# Silicon monoxide over silica and silicon carbide: the word "evacuated"

A closed SiC furnace part holds a residue of silica at 1800 K. The gas forms by

$$2\,\mathrm{SiO_2(s)} + \mathrm{SiC(s)} \rightleftharpoons 3\,\mathrm{SiO(g)} + \mathrm{CO(g)} .$$

If the cavity was evacuated before heating and this reaction is the sole source of gas, then

$$p_{\mathrm{SiO}} = p^\circ\, 3^{1/4} K^{1/4}, \qquad p_{\mathrm{CO}} = \tfrac13\, p_{\mathrm{SiO}}, \qquad p_{\mathrm{tot}} = \tfrac43\, p_{\mathrm{SiO}} .$$

The comments below follow the assumption of an evacuated cavity through the derivation, then replace it by a residue of CO.

**Premises kept throughout.** Both solids are pure, have activity one and are still present at equilibrium. The gas is ideal, at one temperature $T$, in a fixed volume $V$. No other reaction supplies or removes SiO or CO, and no further condensed phase forms. The standard pressure $p^\circ$ is 100000 Pa.

## Comment on "K"

With the reaction written for three SiO and one CO,

$$K = \left(\frac{p_{\mathrm{SiO}}}{p^\circ}\right)^{3}\frac{p_{\mathrm{CO}}}{p^\circ} = \exp\!\left(-\frac{\Delta G^\circ}{RT}\right),$$

where $\Delta G^\circ$ belongs to the same equation. Writing the reaction for one SiO would divide $\Delta G^\circ$ by three and replace $K$ by its cube root, so the factor $3^{1/4} K^{1/4}$ goes with the equation as printed above.

This law fixes the product $p_{\mathrm{SiO}}^3\,p_{\mathrm{CO}}$. It is one equation for two pressures and says nothing about their ratio. The history of the cavity has not yet entered.

## Comment on "one third"

The second equation is a count of molecules. Let the reaction advance by $\xi$ moles from a cavity without gas. Then

$$n_{\mathrm{SiO}} = 3\xi, \qquad n_{\mathrm{CO}} = \xi .$$

Both gases share $T$ and $V$, so their pressures stand in the same ratio as their amounts, and $p_{\mathrm{CO}} = p_{\mathrm{SiO}}/3$. The evacuated start enters here through the absence of initial SiO and CO, and in the total pressure through the absence of any other gas. Inserting the ratio into the equilibrium law gives

$$K = \frac13\left(\frac{p_{\mathrm{SiO}}}{p^\circ}\right)^4 ,$$

whose positive root is the stated result. Call this pressure $x_0 = p^\circ\, 3^{1/4} K^{1/4}$.

Now let the cavity contain $n_b$ moles of CO before the reaction starts. The count becomes

$$n_{\mathrm{SiO}} = 3\xi, \qquad n_{\mathrm{CO}} = n_b + \xi .$$

With $x = p_{\mathrm{SiO}}$, $c = p_{\mathrm{CO}}$ and $b = n_bRT/V$, this reads

$$c = \frac{x}{3} + b .$$

The equilibrium law is untouched; the balance has gained one term. The difference $c - x/3$ equals $b$ however far the reaction has advanced, so the two partial pressures together reveal the residue.

## Comment on "residual pressure"

The quantity $b$ is the pressure which the residual CO would exert alone at the hot temperature $T$. If the part was sealed at temperature $T_f$ with a CO pressure $p_f$, the fixed amount and volume give

$$b = p_f\,\frac{T}{T_f} .$$

A reading taken at sealing must therefore be multiplied by $T/T_f$ before it is compared with $x_0$.

## Comment on "the new equilibrium"

Combining the law and the balance gives

$$x^3\left(\frac{x}{3} + b\right) = K (p^\circ)^4 = \frac{x_0^4}{3} .$$

For $b>0$ the left side rises steadily from zero as $x$ grows, so there is one positive root. At $x=x_0$ the left side exceeds the right side by $b x_0^3$. The root therefore lies below $x_0$: residual CO lowers the pressure of SiO.

In the variables $y = x/x_0$ and $\beta = b/x_0$ the equation has a single parameter:

$$y^4 + 3\beta y^3 = 1 .$$

Thus the size of the correction is governed by the ratio of the residual pressure to the SiO pressure of the evacuated cavity.

## Comment on "first correction"

Start at the evacuated equilibrium and add a small $b$. Since $x^3c$ is constant, the small changes $\delta x$ and $\delta c$ obey

$$3\,\frac{\delta x}{x_0} + \frac{\delta c}{c_0} = 0, \qquad c_0 = \frac{x_0}{3} .$$

Inserting $c_0$ gives $\delta c = -\delta x$. The balance demands $\delta c = \delta x/3 + b$. Equating the two expressions,

$$-\delta x = \frac{\delta x}{3} + b \quad\Longrightarrow\quad \delta x = -\frac34\, b, \qquad \delta c = +\frac34\, b .$$

Hence, to first order in $b$,

$$p_{\mathrm{SiO}} = x_0 - \frac34\, b, \qquad p_{\mathrm{CO}} = \frac{x_0}{3} + \frac34\, b .$$

The CO pressure does not rise by the full $b$. Compared with the evacuated case, the reaction forms less CO by $b/4$ and less SiO by three times that amount.

## Comment on "total pressure"

The two first-order changes cancel:

$$p_{\mathrm{tot}} = \frac43\, x_0 + 0\cdot b + \dots$$

This follows from a minimum. Along the equilibrium curve, $c = x_0^4/(3x^3)$, and so

$$p_{\mathrm{tot}}(x) = x + \frac{x_0^4}{3x^3}, \qquad \frac{dp_{\mathrm{tot}}}{dx} = 1 - \frac{x_0^4}{x^4} .$$

The derivative is negative below $x_0$ and positive above it. At given $K$, the evacuated cavity therefore has the lowest total pressure of SiO and CO that equilibrium with both solids permits. A reading of total pressure is insensitive to the residue in first order, although the SiO pressure has already changed in that order.

Residual argon behaves differently. As an inert ideal gas it appears neither in $K$ nor in the balance of SiO and CO. It leaves both partial pressures unchanged and adds its full hot pressure to the total.

## Comment on "and the next term?"

Put $x = x_0(1-u)$, so that $u$ is the fractional fall of the SiO pressure. The equilibrium condition, solved for the residue, becomes

$$3\beta = (1-u)^{-3} - (1-u) = 4u + 6u^2 + \dots$$

Inverting this series gives

$$u = \frac34\beta - \frac{27}{32}\beta^2 + \dots$$

The first term is the correction already found. The second has the opposite sign. A statement without truncation is also available: all coefficients in the expansion of $(1-u)^{-3}$ are positive, so $(1-u)^{-3}\ge 1+3u$ for $0\le u<1$. Therefore $3\beta\ge 4u$, or

$$u \le \frac34\beta .$$

The first-order formula is an upper bound on the fall. It would make the SiO pressure vanish at $b = 4x_0/3$, whereas the root of the full equation remains positive there.

For the total pressure, the balance gives $p_{\mathrm{tot}} = 4x/3 + b$. Inserting $u$ to second order,

$$p_{\mathrm{tot}} = x_0\left(\frac43 + \frac98\beta^2 + \dots\right).$$

The leading change is positive, as the minimum requires.

Truncation at first order in $\beta$ is compared with the root of the full equation in the figure, which shows the SiO pressure and the total pressure of SiO and CO, both divided by $x_0$, against $\beta$; no other parameter enters. The SiO pressure falls from the start but stays above its first-order line, and it is still positive where that line reaches zero. The total pressure leaves its first-order value of 4/3 without an initial slope and then rises.

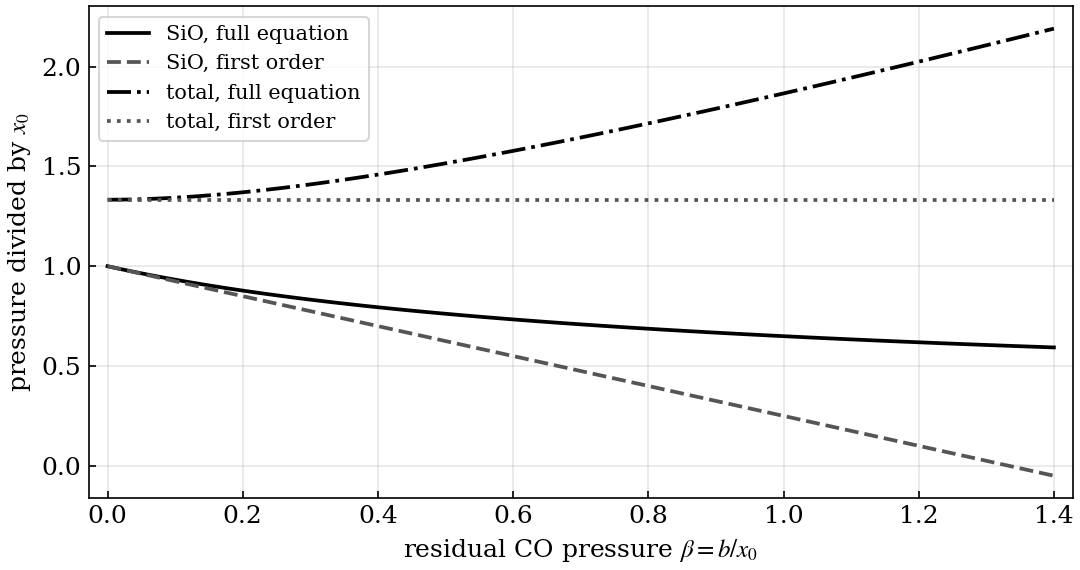

## Comment on "how much at furnace temperature?"

The numbers describe a model of the furnace part. Its standard reaction Gibbs energy at 1800 K is assumed to be 230 kJ/mol, for the reaction with three SiO. The part is assumed to have been sealed at 300 K with 50 Pa of residual CO.

The first assumption gives $K$ = 2.12 × 10⁻⁷ and $x_0$ = 2823 Pa. On heating, the residue alone would reach $b$ = 300 Pa, so $\beta$ = 0.106. The pressures in Pa are:

| Quantity | Evacuated | First correction | Root of full equation |
|---|---:|---:|---:|
| SiO | 2823 | 2598 | 2622 |
| CO | 941.0 | 1166 | 1174 |
| Total | 3764 | 3764 | 3796 |

The first correction lowers the SiO pressure by 225 Pa, or 7.97 percent. The full equation gives a fall of 7.11 percent; the series through second order gives 7.02 percent. The total pressure rises by 0.859 percent, a smaller fractional change than that of SiO.

The assumed Gibbs energy matters through $x_0$, which varies as $\exp[-\Delta G^\circ/(4RT)]$. At fixed $b$, the fractional first correction $3b/(4x_0)$ varies as the inverse of that factor. Raising $\Delta G^\circ$ by 10 kJ/mol multiplies it by 1.18. 

## Comment on "evacuated well enough"

The bound $u\le 3\beta/4$ turns a tolerance into a sealing pressure. To keep the fractional fall of the SiO pressure at or below $\varepsilon$, it suffices that

$$p_f \le \frac{4\varepsilon}{3}\,x_0\,\frac{T_f}{T} .$$

For $\varepsilon$ = 1 percent, the model part allows 6.27 Pa of CO at sealing. The requirement concerns the partial pressure of CO; inert argon does not count towards it.

## Comment on "silica residue"

The equilibrium law needs silica to remain. Forming three SiO molecules consumes two formula units of SiO₂. Starting without SiO, the mass of silica consumed per volume of cavity is

$$\rho = \frac23\,\frac{m\,p_{\mathrm{SiO}}}{k_BT},$$

where $m$ is the mass of one SiO₂ unit, 60.083 amu. In the evacuated model part this is 7.56 g/m³. A larger initial residue leaves silica at equilibrium. The same amount suffices with residual CO, because the SiO pressure is then lower and less silica is consumed. With sufficient SiC as well, the change from the evacuated result comes from the single term $b$ in the balance.